\section*{Mean free paths from area-averaged and state-averaged Fermi speeds}

\subsection*{Statement}

A cubic metal has bulk resistivity $\rho_0$ and one relaxation time $\tau$ for all states at the Fermi level. Its Fermi surface has total area $S$, summed over all sheets, and the speed of an electron on it is $v$. The area average of a quantity $g$ is
\begin{equation}
\langle g\rangle=\frac{1}{S}\int g\,dS ,
\label{area}
\end{equation}
and its average over the states at the Fermi level, the density-of-states average, is
\begin{equation}
\langle g\rangle_N=\frac{\int g\,dS/v}{\int dS/v}=\frac{\langle g/v\rangle}{\langle 1/v\rangle}.
\label{dos}
\end{equation}
Each average of the speed defines a mean free path:
\begin{equation}
\lambda_A=\tau\langle v\rangle ,\qquad \lambda_N=\tau\langle v\rangle_N=\frac{\tau}{\langle 1/v\rangle}.
\label{lambdas}
\end{equation}
The two products of resistivity and mean free path are
\begin{equation}
\rho_0\lambda_A=\frac{12\pi^3\hbar}{e^2S},\qquad
\rho_0\lambda_N=\frac{12\pi^3\hbar}{e^2S}\,\frac{1}{\Gamma},
\label{products}
\end{equation}
with the factor
\begin{equation}
\Gamma=\frac{\rho_0\lambda_A}{\rho_0\lambda_N}=\langle v\rangle\langle 1/v\rangle\ \ge 1 .
\label{gamma}
\end{equation}
Equality holds if and only if the speed has one value on the whole Fermi surface, apart from a set of zero area. If the speed lies between positive bounds $v_1\le v\le v_2$, then also
\begin{equation}
\Gamma\le\frac{(v_1+v_2)^2}{4v_1v_2}.
\label{upper}
\end{equation}

\subsection*{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, and an electron has charge $-e$. The derivation rests on the following premises.

\begin{enumerate}
\item The bands $\varepsilon_n(\mathbf k)$ are spin degenerate and have the symmetry of a cubic point group. The Fermi surface is counted once, within one primitive cell of reciprocal space. Integrals over $\mathbf k$ include the sum over bands, and integrals over $dS$ include all sheets.
\item The velocity is $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}\varepsilon$ and $v=|\mathbf v|$. On the Fermi surface $v>0$ except on a set of zero area, and $\langle v\rangle$ and $\langle 1/v\rangle$ are finite.
\item The occupation $f$ obeys the Boltzmann equation with a relaxation time $\tau$ that is the same for all directions and all sheets. The response to the electric field is taken to first order.
\item The electrons are degenerate: $-\partial f_0/\partial\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$, where $f_0$ is the Fermi function and $\varepsilon_F$ the Fermi energy.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: from volume to surface.}
Two neighbouring surfaces of constant energy, $\varepsilon$ and $\varepsilon+d\varepsilon$, are separated along their normal by $dk_\perp=d\varepsilon/|\nabla_{\mathbf k}\varepsilon|=d\varepsilon/(\hbar v)$. The volume element is $d^3k=dS\,dk_\perp$, so for any integrable $g$
\begin{equation}
\int g\,\delta(\varepsilon-\varepsilon_F)\,d^3k=\frac1\hbar\int \frac{g}{v}\,dS .
\label{coarea}
\end{equation}
With two spin states and the density $1/(2\pi)^3$ of wave vectors per unit volume of crystal, the density of states at the Fermi level follows from $g=1$:
\begin{equation}
N_F=\frac{2}{(2\pi)^3}\,\frac1\hbar\int\frac{dS}{v}=\frac{S\langle 1/v\rangle}{4\pi^3\hbar}.
\label{NF}
\end{equation}
An element $dS$ therefore holds a number of states proportional to $dS/v$. This is the weight in Eq.~\eqref{dos}. Setting $g=v$ there gives $\langle v\rangle_N=1/\langle 1/v\rangle$, the second form of $\lambda_N$ in Eq.~\eqref{lambdas}.

\paragraph{Step 2: the conductivity tensor.}
In a uniform field $\mathbf F$ the wave vector changes as $\hbar\,d\mathbf k/dt=-e\mathbf F$. The steady Boltzmann equation is
\begin{equation}
-\frac{e}{\hbar}\,\mathbf F\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau}.
\end{equation}
To first order in $\mathbf F$, $f$ on the left is replaced by $f_0$, and the chain rule gives $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial\varepsilon$. Hence
\begin{equation}
f-f_0=e\tau\,(\mathbf F\cdot\mathbf v)\,\frac{\partial f_0}{\partial\varepsilon}.
\label{deltaf}
\end{equation}
The equilibrium part $f_0$ carries no current, because $\mathbf v f_0(\varepsilon)$ is the gradient of a periodic function of $\mathbf k$ and its integral over a primitive cell vanishes. The current density is then
\begin{equation}
\mathbf j=-\frac{2e}{(2\pi)^3}\int\mathbf v\,(f-f_0)\,d^3k
=\frac{e^2\tau}{4\pi^3}\int\mathbf v\,(\mathbf v\cdot\mathbf F)\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d^3k .
\end{equation}
Premise 4 and Eq.~\eqref{coarea} turn this into $j_i=\sum_j\sigma_{ij}F_j$ with
\begin{equation}
\sigma_{ij}=\frac{e^2\tau}{4\pi^3\hbar}\int\frac{v_iv_j}{v}\,dS .
\label{tensor}
\end{equation}
The relaxation time stands before the integral because it is the same for all states.

\paragraph{Step 3: cubic symmetry.}
Every cubic point group contains the twofold rotations about the cube axes and the threefold rotations about the body diagonals. The twofold rotation about $z$ reverses $v_x$ and $v_y$, so $\sigma_{xz}=-\sigma_{xz}=0$ and $\sigma_{yz}=0$. The twofold rotation about $x$ gives $\sigma_{xy}=0$ in the same way. A threefold rotation permutes the axes cyclically and makes the diagonal elements equal. Therefore $\sigma_{ij}=\sigma\delta_{ij}$. The trace of Eq.~\eqref{tensor}, with $\sum_iv_i^2=v^2$, is
\begin{equation}
3\sigma=\frac{e^2\tau}{4\pi^3\hbar}\int v\,dS ,
\end{equation}
and so
\begin{equation}
\frac1{\rho_0}=\sigma=\frac{e^2\tau S}{12\pi^3\hbar}\,\langle v\rangle .
\label{sigma}
\end{equation}

\paragraph{Step 4: the two products.}
Multiplying $\rho_0$ from Eq.~\eqref{sigma} by $\lambda_A=\tau\langle v\rangle$ cancels both the relaxation time and the speed:
\begin{equation}
\rho_0\lambda_A=\frac{12\pi^3\hbar}{e^2\tau S\langle v\rangle}\,\tau\langle v\rangle=\frac{12\pi^3\hbar}{e^2S}.
\end{equation}
Multiplying by $\lambda_N=\tau/\langle 1/v\rangle$ cancels the relaxation time and leaves the speeds:
\begin{equation}
\rho_0\lambda_N=\frac{12\pi^3\hbar}{e^2\tau S\langle v\rangle}\,\frac{\tau}{\langle 1/v\rangle}
=\frac{12\pi^3\hbar}{e^2S}\,\frac{1}{\langle v\rangle\langle 1/v\rangle}.
\end{equation}
These are Eqs.~\eqref{products}, and their quotient is $\Gamma=\langle v\rangle\langle1/v\rangle$. The first product depends on the area of the Fermi surface alone. The second depends also on how the speed is distributed over that area.

\paragraph{Step 5: the lower bound.}
Write $v_N=\langle v\rangle_N=1/\langle 1/v\rangle$. Equation~\eqref{dos} with $g=v^2$ gives
\begin{equation}
\langle v^2\rangle_N=\frac{\langle v\rangle}{\langle 1/v\rangle}=\langle v\rangle\,v_N .
\label{square}
\end{equation}
The variance of the speed among the states at the Fermi level is therefore
\begin{equation}
\langle (v-v_N)^2\rangle_N=\langle v^2\rangle_N-v_N^2=v_N\left(\langle v\rangle-v_N\right).
\end{equation}
Division by $v_N^2$ and the use of $\langle v\rangle/v_N=\langle v\rangle\langle 1/v\rangle=\Gamma$ yield
\begin{equation}
\Gamma=1+\frac{\langle (v-v_N)^2\rangle_N}{v_N^2}.
\label{variance}
\end{equation}
The excess of $\Gamma$ over unity is the relative variance of the speed in the density-of-states average. A variance is not negative, so $\Gamma\ge1$. It vanishes if and only if $v=v_N$ except on a set of zero weight. Since the weight $dS/v$ is positive wherever $v$ is positive and finite, such a set has zero area. This proves Eq.~\eqref{gamma} and the condition for equality.

\paragraph{Step 6: the upper bound.}
For $0<v_1\le v\le v_2$ the product $(v-v_1)(v_2-v)$ is not negative. Division by $v$ gives
\begin{equation}
v+\frac{v_1v_2}{v}\le v_1+v_2 .
\end{equation}
The area average of this line is $\langle v\rangle+v_1v_2\langle1/v\rangle\le v_1+v_2$. The sum of two positive numbers is at least twice the root of their product, so
\begin{equation}
2\sqrt{v_1v_2\,\Gamma}\le\langle v\rangle+v_1v_2\langle 1/v\rangle\le v_1+v_2 .
\end{equation}
Squaring gives Eq.~\eqref{upper}. The proof is complete.

\subsection*{Several sheets}

Let sheet $i$ have the fraction $w_i$ of the total area, with $\sum_iw_i=1$, and let $\langle\cdot\rangle_i$ be the area average over that sheet. Put $u_i=\langle v\rangle_i$ and $\Gamma_i=\langle v\rangle_i\langle1/v\rangle_i$, so that $\langle 1/v\rangle_i=\Gamma_i/u_i$. Averages over the whole surface are sums over sheets with weights $w_i$:
\begin{equation}
\Gamma=\Big(\sum_iw_iu_i\Big)\Big(\sum_j\frac{w_j\Gamma_j}{u_j}\Big)
\ \ge\ \Big(\sum_iw_iu_i\Big)\Big(\sum_j\frac{w_j}{u_j}\Big).
\label{sheets}
\end{equation}
The inequality holds because Step 5 applies to each sheet by itself and gives $\Gamma_j\ge1$. Multiplying out the right-hand side gives $\sum_iw_i^2$ from equal indices and $w_iw_j(u_i/u_j+u_j/u_i)$ from each pair. Subtracting $1=(\sum_iw_i)^2=\sum_iw_i^2+2\sum_{i<j}w_iw_j$ leaves
\begin{equation}
\Gamma\ge1+\sum_{i<j}w_iw_j\,\frac{(u_i-u_j)^2}{u_iu_j}.
\label{pairs}
\end{equation}
Equality holds when the speed is uniform on each sheet. Sheet areas and sheet-averaged speeds thus give a lower bound on $\Gamma$, and any variation of speed within a sheet raises $\Gamma$ above it.

For a fast sheet $s$ and a slow sheet $d$, each with uniform speed, Eq.~\eqref{pairs} becomes
\begin{equation}
\Gamma=1+w_sw_d\,\frac{(v_s-v_d)^2}{v_sv_d}.
\label{two}
\end{equation}
At fixed speeds the product $w_sw_d=w_s(1-w_s)$ is largest for $w_s=1/2$. Equation~\eqref{two} then equals the right-hand side of Eq.~\eqref{upper} with $v_1=v_d$ and $v_2=v_s$, so the upper bound is attained by two sheets of equal area.

\subsection*{Consequences}

\paragraph{Length inferred from a product.}
If $\rho_0$ is given and a mean free path is obtained by dividing a product from Eq.~\eqref{products} by $\rho_0$, the two choices of product give lengths in the ratio $\lambda_A/\lambda_N=\Gamma$. The relaxation time does not affect this ratio.

\paragraph{Mixed definitions.}
Dividing $\lambda_A$ by the state-averaged speed gives $\lambda_A/v_N=\Gamma\tau$, which exceeds the relaxation time by the factor $\Gamma$ whenever the speed is not uniform. Dividing $\lambda_N$ by $\langle v\rangle$ gives $\tau/\Gamma$. A relaxation time is recovered when length and speed belong to the same average.

\paragraph{Root-mean-square speed.}
A third length is $\lambda_R=\tau\sqrt{\langle v^2\rangle_N}$. By Eq.~\eqref{square} it is the geometric mean of the other two:
\begin{equation}
\lambda_R=\sqrt{\lambda_A\lambda_N},\qquad
\rho_0\lambda_R=\frac{12\pi^3\hbar}{e^2S\sqrt\Gamma}.
\end{equation}

\paragraph{Ranking of two metals.}
Let metals $X$ and $Y$ both satisfy the premises, and let $P_A=\rho_0\lambda_A$ and $P_N=\rho_0\lambda_N=P_A/\Gamma$. Then
\begin{equation}
\frac{P_N^X}{P_N^Y}=\frac{P_A^X}{P_A^Y}\,\frac{\Gamma^Y}{\Gamma^X}.
\end{equation}
If $P_A^X>P_A^Y$, the order is reversed in the second definition when $\Gamma^X/\Gamma^Y>P_A^X/P_A^Y$. A ranking of interconnect metals by this product therefore requires the same average for every entry.

\subsection*{Numerical illustration: a model metal with s and d sheets}

The model is a cubic metal with two spherical Fermi-surface sheets centred in the first Brillouin zone and lying inside it. One is a fast s sheet and the other a slow d sheet, each with uniform speed. All parameters are assumed: radii $k_s=10\ \mathrm{nm^{-1}}$ and $k_d=12\ \mathrm{nm^{-1}}$, speeds $v_s=1.2\ \mathrm{nm/fs}$ and $v_d=0.3\ \mathrm{nm/fs}$, and a common relaxation time $\tau=15\ \mathrm{fs}$. The results belong to this model.

The total area is
\begin{equation}
S=4\pi(k_s^2+k_d^2)=3070\ \mathrm{nm^{-2}},
\end{equation}
and the area fractions are $w_s=k_s^2/(k_s^2+k_d^2)=0.410$ and $w_d=1-w_s=0.590$. The two average speeds are
\begin{align}
\langle v\rangle&=w_sv_s+w_dv_d=0.669\ \mathrm{nm/fs},\\
\langle v\rangle_N&=\left(\frac{w_s}{v_s}+\frac{w_d}{v_d}\right)^{-1}=0.433\ \mathrm{nm/fs}.
\end{align}
Multiplication by $\tau$ gives $\lambda_A=10.0$ nm and $\lambda_N=6.50$ nm. Equation~\eqref{sigma} gives $\rho_0=49.7\ \Omega\,\mathrm{nm}$, where $1\ \Omega\,\mathrm{nm}=10^{-9}\ \Omega\,\mathrm m$. The products are
\begin{equation}
\rho_0\lambda_A=499\ \Omega\,\mathrm{nm^2},\qquad
\rho_0\lambda_N=323\ \Omega\,\mathrm{nm^2}.
\end{equation}
Their ratio, from Eq.~\eqref{two}, is
\begin{equation}
\Gamma=1+w_sw_d\,\frac{(v_s-v_d)^2}{v_sv_d}=1.54,
\end{equation}
below the upper bound $(v_s+v_d)^2/(4v_sv_d)=1.56$ for these two speeds.

The plot below shows the two products as functions of the d-sheet speed $v_d$, with $k_s=10\ \mathrm{nm^{-1}}$, $k_d=12\ \mathrm{nm^{-1}}$ and $v_s=1.2\ \mathrm{nm/fs}$ held fixed. The product $\rho_0\lambda_A$ stays constant because the Fermi-surface area does not change, whereas $\rho_0\lambda_N$ falls as the d sheet becomes slower. The two meet at $v_d=v_s$, where the speed is uniform and $\Gamma=1$.

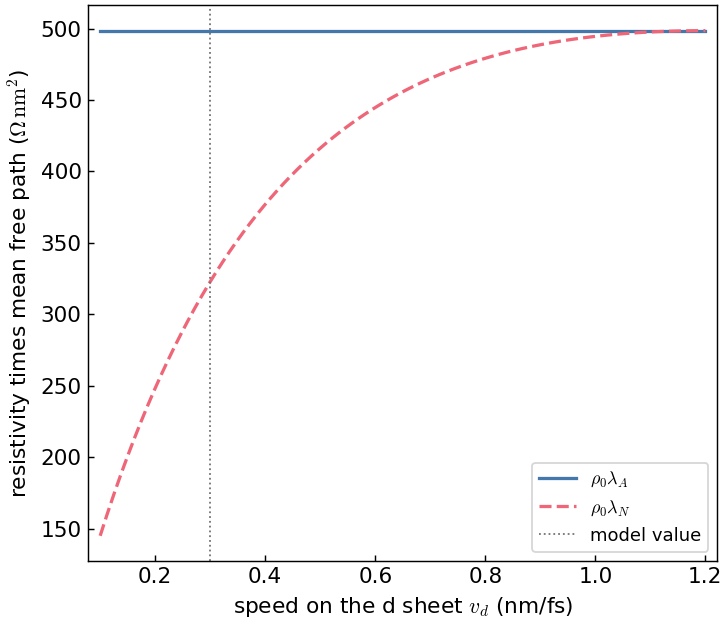

The shares of the sheets show where the difference arises. The s sheet contributes $w_sv_s/\langle v\rangle$, or 73.5 per cent, of the conductivity, but holds $(w_s/v_s)/\langle1/v\rangle$, or 14.8 per cent, of the states at the Fermi level. The density-of-states average gives the slow d sheet the larger weight and so yields the shorter mean free path, at the same resistivity and the same relaxation time.